\section*{Margin comments on the collisionless density response with $F_0$ and $F_1$}

\paragraph{What is claimed, and under which premises.}
A potential energy $U\,e^{i(\mathbf q\cdot\mathbf r-\omega t)}$ per particle drives a neutral liquid of fermions of bare mass $m$. The density changes by $\delta n\,e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, and $\chi=\delta n/U$. The claim is
\begin{equation}
\chi(q,\omega)=-\,\frac{N(0)\,g(s)}{1+\left[F_0+\frac{F_1 s^2}{1+F_1/3}\right]g(s)},\qquad s=\frac{\omega}{qv_F},
\label{eq:result}
\end{equation}
\begin{equation}
g(s)=1-\frac{s}{2}\ln\frac{s+1}{s-1}.
\label{eq:g}
\end{equation}
The premises are these.
\begin{enumerate}
\item The liquid is isotropic, unpolarised and at zero temperature, with $\hbar q\ll p_F$ and $\hbar\omega\ll p_Fv_F$.
\item The collision integral is set to zero.
\item The spin-symmetric Landau parameters $F_l$ vanish for $l\ge2$; $F_0>-1$ and $F_1>-3$.
\item The drive is switched on slowly from an undisturbed liquid, so $\omega$ has a small positive imaginary part.
\item The particle current is the total momentum density divided by $m$.
\end{enumerate}

\paragraph{Which density of states, which $F_l$?}
Here $N(0)$ counts both spins per unit volume. With $v_F=p_F/m^*$,
\begin{equation}
N(0)=\frac{m^*p_F}{\pi^2\hbar^3},\qquad n=\frac{p_F^3}{3\pi^2\hbar^3}.
\label{eq:dos}
\end{equation}
The spin-symmetric interaction function on the Fermi surface is $f=\sum_l f_lP_l(\hat{\mathbf p}\cdot\hat{\mathbf p}')$, and $F_l=N(0)f_l$. No factor $2l+1$ is put into this definition. It is the source of the combination $1+F_1/3$ below.

\paragraph{Why does the interaction energy stand beside $U$?}
A quasi-particle moves with the local energy $\varepsilon_{\mathbf p}+\delta\varepsilon_{\mathbf p}+U$, where $\delta\varepsilon_{\mathbf p}$ comes from the disturbed distribution of the others. This whole energy is the Hamiltonian in the kinetic equation
\begin{equation}
\frac{\partial n_{\mathbf p}}{\partial t}+\nabla_{\mathbf p}\varepsilon\cdot\nabla_{\mathbf r}n_{\mathbf p}-\nabla_{\mathbf r}\varepsilon\cdot\nabla_{\mathbf p}n_{\mathbf p}=0 .
\end{equation}
Put $n_{\mathbf p}=n^0_{\mathbf p}+\delta n_{\mathbf p}$ and keep first order. The equilibrium distribution is uniform in space, so the second term gives $\mathbf v\cdot\nabla_{\mathbf r}\delta n_{\mathbf p}$. The equilibrium energy is uniform as well, so the third contains $\nabla_{\mathbf r}(\delta\varepsilon_{\mathbf p}+U)$ multiplied by $\nabla_{\mathbf p}n^0=\mathbf v\,\partial n^0/\partial\varepsilon$. For plane waves this becomes
\begin{equation}
(\omega-\mathbf q\cdot\mathbf v)\,\delta n_{\mathbf p}=-\,\mathbf q\cdot\mathbf v\,\frac{\partial n^0}{\partial\varepsilon}\,(\delta\varepsilon_{\mathbf p}+U).
\label{eq:kin}
\end{equation}

\paragraph{Why may the disturbance be put on the Fermi surface?}
Since $\mathrm{Im}\,\omega>0$, the factor $\omega-\mathbf q\cdot\mathbf v$ has no zero, and equation (\ref{eq:kin}) may be divided by it. Hence $\delta n_{\mathbf p}$ is proportional to $\partial n^0/\partial\varepsilon$, which is concentrated at the Fermi surface. Write $\delta n_{\mathbf p}=-(\partial n^0/\partial\varepsilon)\,\nu$. The drive is symmetric about $\mathbf q$ and the liquid started undisturbed, so $\nu$ depends on the direction through $\mu=\hat{\mathbf p}\cdot\hat{\mathbf q}$ alone. Division by $qv_F$ gives
\begin{equation}
(s-\mu)\,\nu(\mu)=\mu\,[\delta\varepsilon(\mu)+U].
\label{eq:nu}
\end{equation}

\paragraph{How does the interaction reduce to two numbers?}
Let $\langle X\rangle=\frac12\int_{-1}^{1}X\,d\mu$, and define
\begin{equation}
a=\langle\nu\rangle,\qquad b=\langle\mu\nu\rangle .
\end{equation}
Summing $\delta n_{\mathbf p}$ over momentum and spin gives $\delta n=N(0)\,a$, hence $\chi=N(0)\,a/U$. The same sum with weight $f$ gives $\delta\varepsilon$. By the addition theorem, the average of $P_l(\hat{\mathbf p}\cdot\hat{\mathbf p}')$ over the azimuth of $\hat{\mathbf p}'$ about $\mathbf q$ is $P_l(\mu)P_l(\mu')$. With $l=0$ and $l=1$ present,
\begin{equation}
\delta\varepsilon(\mu)=F_0\,a+F_1\,\mu\,b .
\label{eq:de}
\end{equation}
The truncation concerns the interaction. The function $\nu(\mu)$ itself keeps all its harmonics, because equation (\ref{eq:nu}) is solved with its denominator intact:
\begin{equation}
\nu(\mu)=\frac{\mu}{s-\mu}\,\bigl(U+F_0a+F_1\mu b\bigr).
\label{eq:sol}
\end{equation}

\paragraph{The angular integrals, with their branch.}
From $\mu/(s-\mu)=-1+s/(s-\mu)$ follows
\begin{equation}
\left\langle\frac{\mu}{s-\mu}\right\rangle=-1+\frac{s}{2}\ln\frac{s+1}{s-1}=-g(s).
\end{equation}
The next integral needs no new function. Since $\mu^2/(s-\mu)=-\mu+s\mu/(s-\mu)$ and $\langle\mu\rangle=0$,
\begin{equation}
\left\langle\frac{\mu^2}{s-\mu}\right\rangle=-s\,g(s).
\end{equation}
For $\mathrm{Im}\,s>0$ the ratio $(s+1)/(s-1)$ has a negative imaginary part, so the principal logarithm is continuous there. As $s$ approaches the real interval $-1<s<1$ from above, the argument of the ratio tends to $-\pi$, and
\begin{equation}
g(s)=1-\frac{s}{2}\ln\frac{1+s}{1-s}+\frac{i\pi s}{2}.
\label{eq:branch}
\end{equation}

\paragraph{How is $b$ eliminated?}
Average equation (\ref{eq:nu}) over $\mu$ before dividing by $s-\mu$. The terms $U$ and $F_0a$ are isotropic and drop out, and $\langle\mu^2\rangle=1/3$. What remains is particle conservation:
\begin{equation}
s\,a=\left(1+\frac{F_1}{3}\right)b .
\label{eq:cont}
\end{equation}
The average of equation (\ref{eq:sol}) is
\begin{equation}
a=-g\,\bigl(U+F_0a+sF_1b\bigr).
\label{eq:a}
\end{equation}
These two equations are also sufficient. The definition of $b$ requires $\langle\mu\nu\rangle=b$ for the solution (\ref{eq:sol}). With $\langle\mu^3/(s-\mu)\rangle=-1/3-s^2g$, this condition reads
\begin{equation}
b=-sg\,(U+F_0a+sF_1b)-\frac{F_1}{3}b=s\,a-\frac{F_1}{3}b ,
\end{equation}
which is equation (\ref{eq:cont}) again. Insert $b=sa/(1+F_1/3)$ into equation (\ref{eq:a}) and collect the terms in $a$:
\begin{equation}
a\left\{1+\left[F_0+\frac{F_1s^2}{1+F_1/3}\right]g\right\}=-g\,U .
\end{equation}
Multiplication by $N(0)/U$ yields the claim (\ref{eq:result}).

\paragraph{Where does the bare mass come from?}
The continuity equation $\omega\,\delta n=qJ$ and equation (\ref{eq:cont}) give the particle current along $\mathbf q$,
\begin{equation}
J=N(0)\,v_F\,s\,a=N(0)\,v_F\left(1+\frac{F_1}{3}\right)b .
\end{equation}
A quasi-particle carries momentum $\mathbf p$, so the momentum density along $\mathbf q$ is $N(0)\,p_F\,b$. By the fifth premise this equals $mJ$. Comparison gives
\begin{equation}
m^*=\frac{p_F}{v_F}=m\left(1+\frac{F_1}{3}\right).
\label{eq:mass}
\end{equation}

\paragraph{The limit $s\to0$.}
Set $\alpha=F_1/(1+F_1/3)$ and divide numerator and denominator of equation (\ref{eq:result}) by $g$:
\begin{equation}
\chi=-\frac{N(0)}{1/g(s)+F_0+\alpha s^2}.
\label{eq:inv}
\end{equation}
Equation (\ref{eq:branch}) gives $1/g=1-i\pi s/2+O(s^2)$ for small real $s$, hence
\begin{equation}
\chi=-\frac{N(0)}{1+F_0}-\frac{i\pi s\,N(0)}{2(1+F_0)^2}+O(s^2).
\label{eq:static}
\end{equation}
At fixed $N(0)$ and $s$ neither term depends on $F_1$, which enters equation (\ref{eq:inv}) through $\alpha s^2$. The static value is $-N(0)/(1+F_0)$.

\paragraph{The limit $s\to\infty$.}
It is tempting to drop the bracket in equation (\ref{eq:result}) because $g\to0$. That loses a term of order one, since the bracket grows as $s^2$. For $s>1$ the logarithm has the series
\begin{equation}
g(s)=-\sum_{k=1}^{\infty}\frac{s^{-2k}}{2k+1},
\label{eq:series}
\end{equation}
so $1/g=-3s^2+O(1)$. In equation (\ref{eq:inv}) the coefficient of $s^2$ is then $-(3-\alpha)=-3/(1+F_1/3)$, and
\begin{equation}
\chi\to\frac{N(0)}{3s^2}\left(1+\frac{F_1}{3}\right)=\frac{N(0)v_F^2}{3}\left(1+\frac{F_1}{3}\right)\frac{q^2}{\omega^2}.
\label{eq:tail}
\end{equation}
Equation (\ref{eq:dos}) gives $N(0)v_F^2/3=n/m^*$, and equation (\ref{eq:mass}) turns the effective mass into the bare one:
\begin{equation}
\chi\to\frac{n\,q^2}{m\,\omega^2}.
\end{equation}
This limit is taken as $q\to0$ at fixed $\omega$, which keeps $\hbar\omega\ll p_Fv_F$.

\paragraph{Does the denominator vanish, and how often?}
Take $F_0>0$, $F_1\ge0$ and real $s>1$. With the series (\ref{eq:series}), a zero of the denominator of equation (\ref{eq:result}) requires
\begin{equation}
\frac{\alpha}{3}+\sum_{k=1}^{\infty}\left(\frac{F_0}{2k+1}+\frac{\alpha}{2k+3}\right)s^{-2k}=1 .
\label{eq:pole}
\end{equation}
The left side decreases strictly with $s$. It diverges as $s\to1$ and tends to $\alpha/3=F_1/(3+F_1)<1$ as $s\to\infty$. There is therefore exactly one root $s_0>1$, the zero-sound mode with speed $s_0v_F$. Since $g<0$ for $s>1$, $\chi$ is negative for $1<s<s_0$ and positive for $s>s_0$.

\paragraph{Numbers for a model liquid.}
Take $F_0=30$ and $F_1=10$, with a drive at $s=10$. Equation (\ref{eq:mass}) gives $m^*/m=4.33$, and the static response is $\chi/N(0)=-0.0323$. The root of equation (\ref{eq:pole}) is
\begin{equation}
s_0=6.778.
\end{equation}
The drive lies above this root, so $\chi$ is positive there. Equation (\ref{eq:result}) gives
\begin{equation}
\frac{\chi}{N(0)}=0.0267,
\end{equation}
while the leading term (\ref{eq:tail}) at the same $s$ is $0.0144$. The full response is larger than its high-frequency form by the factor $1.85$.

The limit $s\to\infty$, which replaces equation (\ref{eq:result}) by its leading term (\ref{eq:tail}), is shown in the plot of $\chi/N(0)$ against $s$ above the zero-sound root, with $F_0=30$ and $F_1=10$ held fixed. The two curves merge at large $s$, while towards $s_0$ the full response rises far above the leading term. At the marked drive they are still clearly apart.

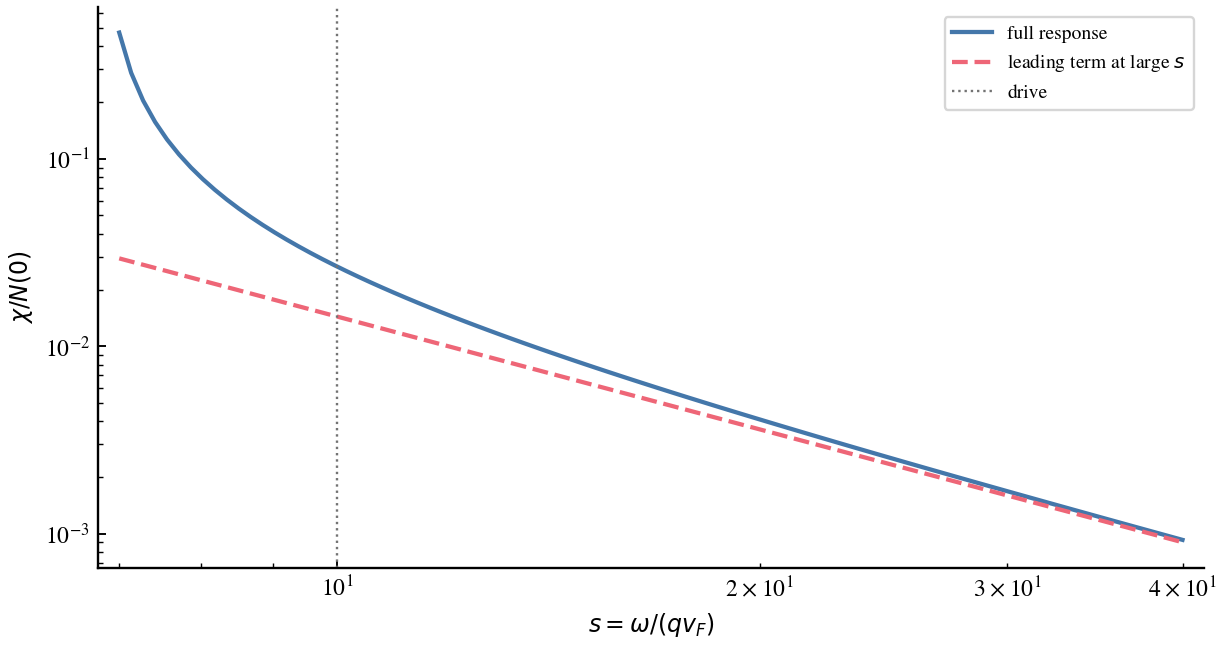

